## Moiré fringes of two superposed crystals

A wave that crosses two crystals in succession can be diffracted by either of them. If the reciprocal-lattice vectors of the two reflections differ slightly in their components along the crystal faces, the two diffracted waves travel in slightly different directions and interfere. The resulting periodic modulation of the intensity is the moiré pattern. We derive its spacing and orientation from the wave equation, and then the change that a dislocation makes in it.

### Premises and conventions

Plane waves are written $\exp(2\pi i\,\mathbf k\cdot\mathbf r)$, with $k=1/\lambda$ in vacuum. Reciprocal-lattice vectors carry no factor $2\pi$: a reflection $\mathbf h$ has the spacing $d=1/|\mathbf h|$, and the scalar product of $\mathbf h$ with any lattice translation is an integer. We write $\mathbf r=(\boldsymbol\rho,z)$, and the subscript $\parallel$ marks the lateral part of a vector, its projection on the $xy$ plane.

**Premise 1: geometry.** The crystals are laterally unbounded plates with faces normal to $z$. The wave travels toward positive $z$, through crystal 1, then through a laterally uniform gap, which may be empty or filled with amorphous material, and then through crystal 2. The exit face of crystal 2 is the plane $z=0$.

**Premise 2: wave equation.** The incident wave is a monochromatic plane wave of unit amplitude and lateral wave vector $\mathbf q$. It is scattered elastically and obeys the scalar equation

$$
\nabla^2\psi+4\pi^2k^2\,[1+\chi(\mathbf r)]\,\psi=0 .\tag{1}
$$

For X-rays, $\chi$ is the electric susceptibility and $\psi$ the field component perpendicular to the plane of diffraction. For nonrelativistic electrons or neutrons of energy $E$ in a potential $V$, $\chi=-V/E$. Absorption is included by letting $\chi$ be complex.

**Premise 3: lattices.** Each plate is for now a perfect crystal, inside which

$$
\chi(\mathbf r)=\sum_{\mathbf g}\chi_{\mathbf g}\exp[2\pi i\,\mathbf g\cdot(\mathbf r-\mathbf u)] .\tag{2}
$$

The sum runs over the reciprocal lattice of that plate. The constant vector $\mathbf u$ is a rigid translation of the lattice, the faces of the plate being held fixed.

**Premise 4: two beams in transmission.** One reflection is excited in each crystal, $\mathbf h_1$ in the first and $\mathbf h_2$ in the second. Both have nonzero lateral parts, and their difference

$$
\Delta\mathbf h=\mathbf h_2-\mathbf h_1
$$

is small compared with those lateral parts. We keep the pair of waves coupled by each reflection and drop all others, including waves that return toward the source. The detector separates the forward beam from the diffracted beam, but receives together the waves within either beam.

### Transmission through one plate

Drop the index of the crystal for the moment. Multiplication by the term $\mathbf g=\pm\mathbf h$ of (2) changes the lateral wave vector of a wave by $\pm\mathbf h_\parallel$. The faces of the plate, being laterally uniform, leave it unchanged. The two-beam field therefore has the form

$$
\psi=\psi_0(z)\,e^{2\pi i\,\mathbf q\cdot\boldsymbol\rho}+\psi_h(z)\,e^{2\pi i(\mathbf q+\mathbf h_\parallel)\cdot\boldsymbol\rho}.\tag{3}
$$

Insert (2) and (3) in (1) and collect the coefficients of the two lateral exponentials, which are linearly independent. With $\kappa_0^2=k^2-|\mathbf q|^2$ and $\kappa_h^2=k^2-|\mathbf q+\mathbf h_\parallel|^2$, and with primes for derivatives with respect to $z$,

$$
\begin{aligned}
\psi_0''+4\pi^2(\kappa_0^2+k^2\chi_0)\,\psi_0&=-4\pi^2k^2\chi_{-\mathbf h}\,e^{-2\pi i h_z z}\,e^{2\pi i\,\mathbf h\cdot\mathbf u}\,\psi_h ,\\
\psi_h''+4\pi^2(\kappa_h^2+k^2\chi_0)\,\psi_h&=-4\pi^2k^2\chi_{\mathbf h}\,e^{2\pi i h_z z}\,e^{-2\pi i\,\mathbf h\cdot\mathbf u}\,\psi_0 .
\end{aligned}\tag{4}
$$

The substitution $\psi_h=e^{-2\pi i\,\mathbf h\cdot\mathbf u}\,\tilde\psi_h$ removes $\mathbf u$ from both equations. It also preserves the boundary conditions, which require each component and its derivative to be continuous at the faces. The pair $(\psi_0,\tilde\psi_h)$ thus solves the problem of the untranslated crystal. That problem is linear, so its outgoing amplitudes follow from the incoming ones through four coefficients: $T$ and $\bar T$ for transmission without change of beam, $R$ for diffraction by $+\mathbf h$, and $\bar R$ for diffraction by $-\mathbf h$. Returning to $\psi_h$ gives

$$
\begin{pmatrix}\psi_0\\ \psi_h\end{pmatrix}_{\rm out}
=\begin{pmatrix}T&\bar R\,e^{2\pi i\,\mathbf h\cdot\mathbf u}\\ R\,e^{-2\pi i\,\mathbf h\cdot\mathbf u}&\bar T\end{pmatrix}
\begin{pmatrix}\psi_0\\ \psi_h\end{pmatrix}_{\rm in}.\tag{5}
$$

The coefficients depend on $\mathbf q$, on $\mathbf h$, on the scattering strength and on the positions of the faces, but not on $\boldsymbol\rho$ or $\mathbf u$. Diffraction by $\mathbf h$ therefore adds $\mathbf h_\parallel$ to the lateral wave vector and marks the wave with the phase $-2\pi\,\mathbf h\cdot\mathbf u$, whereas transmission does neither. No expansion in $\chi$ was made, so within the two-beam premise this holds for plates of any thickness, with multiple scattering and absorption included.

### Interference behind two plates

Crystal 1 emits two waves, with lateral wave vectors $\mathbf q$ and $\mathbf q+\mathbf h_{1\parallel}$. The gap preserves these vectors and multiplies the amplitudes by factors $P_0$ and $P_h$ that are independent of $\boldsymbol\rho$. In crystal 2 the first wave is coupled to $\mathbf q+\mathbf h_{2\parallel}$. The second is coupled, by diffraction through $-\mathbf h_2$, to $\mathbf q+\mathbf h_{1\parallel}-\mathbf h_{2\parallel}=\mathbf q-\Delta\mathbf h_\parallel$. Applying (5) to each pair, with the coefficients of crystal 2 evaluated for that pair, gives four waves at the exit face.

| Crystal 1 | Crystal 2 | Lateral wave vector | Amplitude |
|---|---|---|---|
| diffracts | transmits | $\mathbf q+\mathbf h_{1\parallel}$ | $\bar T_2P_hR_1\,e^{-2\pi i\,\mathbf h_1\cdot\mathbf u_1}$ |
| transmits | diffracts | $\mathbf q+\mathbf h_{2\parallel}$ | $R_2P_0T_1\,e^{-2\pi i\,\mathbf h_2\cdot\mathbf u_2}$ |
| transmits | transmits | $\mathbf q$ | $T_2P_0T_1$ |
| diffracts | diffracts | $\mathbf q-\Delta\mathbf h_\parallel$ | $\bar R_2P_hR_1\,e^{2\pi i(\mathbf h_2\cdot\mathbf u_2-\mathbf h_1\cdot\mathbf u_1)}$ |

The first two waves make up the diffracted beam. With $A=\bar T_2P_hR_1$ and $B=R_2P_0T_1$, its field at $z=0$ is

$$
\psi_{\rm d}=e^{2\pi i\,\mathbf q\cdot\boldsymbol\rho}\left[A\,e^{2\pi i(\mathbf h_{1\parallel}\cdot\boldsymbol\rho-\mathbf h_1\cdot\mathbf u_1)}+B\,e^{2\pi i(\mathbf h_{2\parallel}\cdot\boldsymbol\rho-\mathbf h_2\cdot\mathbf u_2)}\right].
$$

The common factor drops out of the squared modulus, which is

$$
I=|A|^2+|B|^2+2|A||B|\cos\Phi ,\tag{6}
$$

$$
\Phi=2\pi\left(\Delta\mathbf h_\parallel\cdot\boldsymbol\rho-\mathbf h_2\cdot\mathbf u_2+\mathbf h_1\cdot\mathbf u_1\right)+\delta ,\qquad \delta=\arg B-\arg A .\tag{7}
$$

Fringes are present when $A$, $B$ and $\Delta\mathbf h_\parallel$ are all nonzero. On the exit face $\Delta\mathbf h_\parallel\cdot\boldsymbol\rho=\Delta\mathbf h\cdot\mathbf r$, so **the fringes are the contours of constant $\Delta\mathbf h\cdot\mathbf r$ on that face**. They are straight lines perpendicular to $\Delta\mathbf h_\parallel$. A step of length $D$ along $\Delta\mathbf h_\parallel$ advances $\Phi$ by $2\pi|\Delta\mathbf h_\parallel|D$, and setting this equal to $2\pi$ gives the fringe spacing

$$
\boxed{\,D=\frac1{|\Delta\mathbf h_\parallel|}\,}\tag{8}
$$

When $\Delta\mathbf h$ lies in the plane of the plates, this is $D=1/|\mathbf h_1-\mathbf h_2|$. A normal component $\Delta h_z$ enters (4), and through it $A$ and $B$, but it does not enter the spacing.

Three further consequences follow from (6), (7) and the list of waves.

- The third and fourth waves make up the forward beam. Their phase difference is (7) with another constant in place of $\delta$, so the forward beam carries fringes of the same spacing and direction.
- The wavelength, the thicknesses and the gap act through $A$ and $B$. They fix the position of the fringes and their visibility, $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})=2|A||B|/(|A|^2+|B|^2)$, and leave $D$ unchanged. An incoherent mixture of incident waves adds cosines of one period on the exit face, and their sum, unless it vanishes, is a cosine of that same period.
- Translating crystal 2 by $\mathbf u_2$ moves the pattern a distance $(\mathbf h_2\cdot\mathbf u_2)D$ along $\Delta\mathbf h_\parallel$. A shift by one lattice-plane spacing $d_2$ along $\mathbf h_2$ moves it by one fringe, so the displacement is magnified by $D/d_2$.

### The pattern on a detector

In the vacuum behind the specimen, the two waves of the diffracted beam have wave vectors $\mathbf k_A$ and $\mathbf k_B$ of the same length $k$. Their difference $\Delta\mathbf k=\mathbf k_B-\mathbf k_A$ therefore satisfies

$$
\Delta\mathbf k\cdot(\mathbf k_A+\mathbf k_B)=k^2-k^2=0 .
$$

The surfaces of constant intensity are planes normal to $\Delta\mathbf k$, and they contain the mean beam direction $\hat{\mathbf s}$, the unit vector along $\mathbf k_A+\mathbf k_B$. The pattern on the exit face is thus projected along the beam. Any plane parallel to the plates shows the spacing (8), because $\Delta\mathbf k_\parallel=\Delta\mathbf h_\parallel$.

Let $\hat{\mathbf s}$ make the angle $\vartheta$ with the $z$ axis, and let $\beta$ be the angle between $\hat{\mathbf s}_\parallel$ and $\Delta\mathbf h_\parallel$. The condition $\Delta\mathbf k\cdot\hat{\mathbf s}=0$ gives $\Delta k_z=-|\Delta\mathbf h_\parallel|\tan\vartheta\cos\beta$. A detector normal to the beam contains the direction of $\Delta\mathbf k$ and records the spacing

$$
D_{\rm det}=\frac1{|\Delta\mathbf k|}=\frac{D}{\sqrt{1+\tan^2\vartheta\,\cos^2\beta}} .\tag{9}
$$

As $\vartheta\to0$ the beam axis merges with the plate normal and $D_{\rm det}\to D$.

### Dilation, rotation and their combination

Let the reflecting planes of both crystals be perpendicular to the plates, so that $\mathbf h_1$ and $\mathbf h_2$ are lateral vectors. Let their spacings be $d_1$ and $d_2$, and let $\mathbf h_2$ be turned from $\mathbf h_1$ by the angle $\varphi$ about the plate normal, counted counterclockwise as seen from positive $z$. In the limit $\vartheta\to0$ this is a rotation about the beam axis. With $x$ along $\mathbf h_1$,

$$
\Delta\mathbf h=\left(\frac{\cos\varphi}{d_2}-\frac1{d_1},\ \frac{\sin\varphi}{d_2},\ 0\right).
$$

Squaring and using $1-\cos\varphi=2\sin^2(\varphi/2)$ gives

$$
|\Delta\mathbf h|^2=\frac1{d_1^2}+\frac1{d_2^2}-\frac{2\cos\varphi}{d_1d_2}=\frac{(d_2-d_1)^2+4d_1d_2\sin^2(\varphi/2)}{d_1^2d_2^2}.
$$

Define the mean spacing $d=\sqrt{d_1d_2}$ and the difference $\Delta d=d_2-d_1$. Equation (8) then becomes

$$
D=\frac{d}{\sqrt{(\Delta d/d)^2+4\sin^2(\varphi/2)}} .\tag{10}
$$

**Dilation.** For $\varphi=0$,

$$
D=\frac{d_1d_2}{|d_1-d_2|}.\tag{11}
$$

Here $\Delta\mathbf h$ is collinear with $\mathbf h_1$, and the fringes run parallel to the traces of the lattice planes on the exit face.

**Rotation.** For $d_1=d_2=d$,

$$
D=\frac{d}{2|\sin(\varphi/2)|}\simeq\frac d{|\varphi|},\tag{12}
$$

where the last form is for $|\varphi|\ll1$, with $\varphi$ in radians. Since $\mathbf h_1$ and $\mathbf h_2$ have equal lengths, their difference is perpendicular to their sum. The fringes run along $\mathbf h_1+\mathbf h_2$, at right angles to the mean trace of the lattice planes.

**Both together.** For $|\varphi|\ll1$, replacing $2\sin(\varphi/2)$ by $\varphi$ in (10) gives

$$
\boxed{\,D\simeq\frac{d}{\sqrt{(\Delta d/d)^2+\varphi^2}}\,}\tag{13}
$$

The ratio of (10) to (13) is at least 1 and is greatest at $\Delta d=0$, where it equals $(\varphi/2)/\sin(\varphi/2)=1+\varphi^2/24+\dots$. This bounds the error of the replacement.

To first order in $\Delta d/d$ and $\varphi$, the difference vector is $\Delta\mathbf h=(-\Delta d/d,\ \varphi,\ 0)/d$. Dilation and rotation contribute perpendicular components, which is why they add in quadrature. The acute angle $\gamma$ between the fringes and the traces of the lattice planes equals the acute angle between their normals, $\Delta\mathbf h$ and $\mathbf h_1$. Hence

$$
\tan\gamma=\left|\frac{\varphi}{\Delta d/d}\right|,\qquad \frac{|\Delta d|}{d}=\frac dD\cos\gamma,\qquad|\varphi|=\frac dD\sin\gamma .\tag{14}
$$

The spacing and direction of the fringes determine the magnitudes of both quantities. They leave a common sign open, since $\Delta\mathbf h$ and $-\Delta\mathbf h$ define the same family of lines.

### Fringes as contours of displacement

Now let crystal 1 be the reference, with $\mathbf h_1=\mathbf h$ and $\mathbf u_1=0$, and describe crystal 2 as a deformed copy of it. The material at $\mathbf r$ is taken to come from the reference position $\mathbf r-\mathbf u(\mathbf r)$. The Fourier component $\mathbf h$ in (2) then has the phase $2\pi\,\mathbf h\cdot[\mathbf r-\mathbf u(\mathbf r)]$. The gradient of this phase, divided by $2\pi$, is the local reciprocal-lattice vector $\mathbf h_2$, so

$$
\Delta\mathbf h=-\nabla(\mathbf h\cdot\mathbf u).\tag{15}
$$

If $\mathbf u$ is linear in $\mathbf r$, crystal 2 is again perfect and (8) applies directly. Take an isotropic lateral strain $\varepsilon$, a normal strain $\varepsilon_z$ and a twist $\varphi$ about $z$, all small. To first order $\mathbf u=(\varepsilon x-\varphi y,\ \varphi x+\varepsilon y,\ \varepsilon_z z)$, and for a reflection of any inclination (15) gives

$$
\Delta\mathbf h=-\left(\varepsilon h_x+\varphi h_y,\ \ \varepsilon h_y-\varphi h_x,\ \ \varepsilon_z h_z\right).
$$

The cross terms cancel in the sum of the squares of the first two components, so that

$$
D=\frac1{|\mathbf h_\parallel|\sqrt{\varepsilon^2+\varphi^2}} .\tag{16}
$$

For $h_z=0$ this is (13), with $\Delta d/d=\varepsilon$ to first order.

A nonuniform deformation requires one more premise.

**Premise 5: column approximation.** The wave at each point $\boldsymbol\rho$ of the exit face is taken to be that of a perfect crystal 2 translated by the local displacement $\mathbf u(\boldsymbol\rho)$ at that face. The variation of $A$ and $B$ with the local distortion is dropped, and dislocation cores are excluded from the region considered.

Setting $\mathbf h_2=\mathbf h_1=\mathbf h$ and $\mathbf u_2=\mathbf u(\boldsymbol\rho)$ in (7) then gives

$$
\Phi(\boldsymbol\rho)=\delta-2\pi\,\mathbf h\cdot\mathbf u(\boldsymbol\rho).\tag{17}
$$

The fringes are contours of $\mathbf h\cdot\mathbf u$. From one bright fringe to the next, the component of the relative displacement along $\mathbf h$ changes by one lattice-plane spacing. By (15) the lateral gradient of $\Phi$ is $2\pi\Delta\mathbf h_\parallel$, so (8) now gives the local spacing.

### Fringes that end at a dislocation

Let one dislocation thread crystal 2 from face to face, while crystal 1 remains perfect. Define its Burgers vector by

$$
\mathbf b=\oint_C d\mathbf u ,\tag{18}
$$

where the circuit $C$ lies in the exit face and surrounds the dislocation once, counterclockwise as seen from positive $z$. We take a perfect dislocation, for which $\mathbf b$ is a lattice translation. Then $N=\mathbf h\cdot\mathbf b$ is an integer, and (17) gives

$$
\frac1{2\pi}\oint_C d\Phi=-\mathbf h\cdot\mathbf b=-N .\tag{19}
$$

The phase is multivalued, but its values differ by multiples of $2\pi$, so the intensity (6) is single-valued.

The net number of fringe periods crossed along a path is $n=\int d\Phi/2\pi$. Join two points by two paths that pass on opposite sides of the dislocation. One path followed by the reverse of the other is a circuit $C$, so by (19) the two counts differ by $|N|$. The surplus fringes enter the region between the paths and do not leave it. The same holds for every smaller circuit around the core, so they end at the dislocation:

$$
\boxed{\,\text{number of terminating fringes}=|\mathbf h\cdot\mathbf b|\,}\tag{20}
$$

These are the *extra half-fringes*. Each is a half-line that starts at the dislocation, and each comprises a full period of the pattern, one bright and one dark line. Any single-valued part of $\mathbf u$ contributes nothing to (19). The count is therefore independent of the elastic constants, of the relaxation at the surfaces, and of the uniform strain and twist that produce the background fringes. When $\mathbf h\cdot\mathbf b=0$, the single-valued part can bend the fringes, but none terminates.

To see how the surplus is distributed, choose lateral axes $X,Y$ centred on the dislocation, right-handed with $z$ and with $X$ along the background $\Delta\mathbf h_\parallel$. Add to the uniform deformation the simplest field that satisfies (18), $\mathbf b\,\theta/2\pi$, where $\theta$ is the polar angle. Then $\Phi=\delta+2\pi X/D-N\theta$. Since $\partial\theta/\partial X=-Y/(X^2+Y^2)$, the count along a line of constant $Y\neq0$ from $X=-L$ to $X=L$ is

$$
n(Y)=\frac1{2\pi}\int_{-L}^{L}\left(\frac{2\pi}D+\frac{NY}{X^2+Y^2}\right)dX=\frac{2L}D+\frac N\pi\arctan\frac LY .
$$

For $L\gg|Y|$ the last term tends to $+N/2$ on the side $Y>0$ and to $-N/2$ on the side $Y<0$. The difference is $N$, in agreement with (20).

### Numerical illustration: a SIMOX wafer

In a SIMOX (separation by implanted oxygen) wafer, a buried oxide separates a top layer of silicon from the silicon substrate. We model the substrate as a perfect, unstrained (001) plate, which is crystal 1. The oxide is the laterally uniform gap, and the top layer is crystal 2. X-rays of wavelength 0.07 nm enter through the substrate.

The lattice has the diamond structure, with an assumed round lattice parameter $a$ = 0.54 nm. The top layer is given an assumed lateral strain $\varepsilon$ = 2.0 × 10⁻⁷ and an assumed twist $\varphi$ = 4.0 × 10⁻⁷ rad about [001]. The results below belong to this model wafer. For indices $HKL$ that are all even or all odd, the two-atom basis makes the modulus of the structure factor proportional to $|1+i^{H+K+L}|$, so the reflections 220 and 111 are both allowed.

**The 220 reflection.** The reflecting planes are perpendicular to the surface, with $d=a/\sqrt8$ = 0.191 nm. Bragg's law, $\sin\theta_B=\lambda/2d$, gives $\theta_B$ = 10.6°. Equations (11) to (14), taken to first order in $\varepsilon$ and $\varphi$, give the following patterns on the exit face.

| Deformation of the top layer | Spacing formula | $D$ (mm) | $\gamma$ |
|---|---|---|---|
| strain alone | $d/\varepsilon$ | 0.955 | 0° |
| twist alone | $d/\varphi$ | 0.477 | 90° |
| strain and twist | $d/\sqrt{\varepsilon^2+\varphi^2}$ | 0.427 | 63.4° |

In the combined pattern, displacements of the lattice are magnified by $D/d$ = 2.24 × 10⁶. With the plane of diffraction containing $\mathbf h$ and the surface normal, the diffracted beam leaves at $\vartheta=\theta_B$, and $\cos^2\beta=\cos^2\gamma$. By (9), a detector normal to that beam records the spacing 0.425 mm.

**The 111 reflection.** These planes are inclined at 35.3° to the surface normal, and their Bragg angle is 6.45°. In the plane containing $\mathbf h$ and the normal, the two beams make with the normal the sum and the difference of these angles, so both cross the wafer as Premise 4 requires. The lateral part of $\mathbf h$ has the length $\sqrt2/a$, half that for 220. Equation (16) therefore gives twice the spacing, $D$ = 0.854 mm.

This reflection also senses the normal strain. At the free surface of the top layer the normal stress vanishes, and Hooke's law for a cubic crystal gives $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. With the compiled values for silicon, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), we find $\varepsilon_z$ = −1.54 × 10⁻⁷. Then $\Delta h_z=-\varepsilon_z/a$ is nonzero, and $1/|\Delta\mathbf h|$ = 0.829 mm is smaller than the fringe spacing, which is set by the lateral part of $\Delta\mathbf h$.

The fringe spacing $D$ of (16) is plotted against the twist $\varphi$ for both reflections, with the lateral strain held at $\varepsilon$ = 2.0 × 10⁻⁷. The 220 spacing stays near $d/\varepsilon$ for $\varphi\ll\varepsilon$ and falls as $d/\varphi$ for $\varphi\gg\varepsilon$; at $\varphi=\varepsilon$, where these two limits cross, it lies below them by a factor $\sqrt2$. The 111 spacing is twice the 220 spacing at every twist.

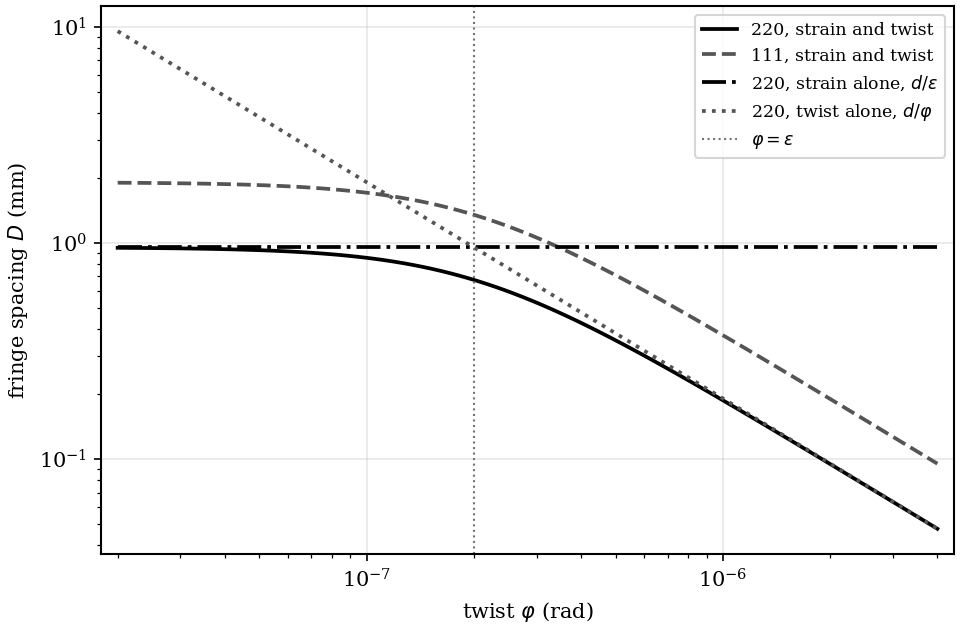

**A threading dislocation.** The shortest translations of the face-centred cubic Bravais lattice are $\tfrac a2\langle110\rangle$. For $\mathbf b=\tfrac a2[UVW]$ and the reflection $HKL$, $\mathbf h\cdot\mathbf b=(HU+KV+LW)/2$. By (20), a dislocation through the top layer terminates the following numbers of fringes.

| Burgers vector, up to sign | 220 | 111 |
|---|---|---|
| $\tfrac a2[110]$ | 2 | 1 |
| $\tfrac a2[101]$ or $\tfrac a2[011]$ | 1 | 1 |
| $\tfrac a2[10\bar1]$ or $\tfrac a2[01\bar1]$ | 1 | 0 |
| $\tfrac a2[1\bar10]$ | 0 | 0 |

In the 220 pattern of the model wafer, a single dislocation with $\mathbf b=\tfrac a2[110]$, of length 0.382 nm, thus inserts two extra half-fringes into a system of fringes spaced 0.427 mm apart.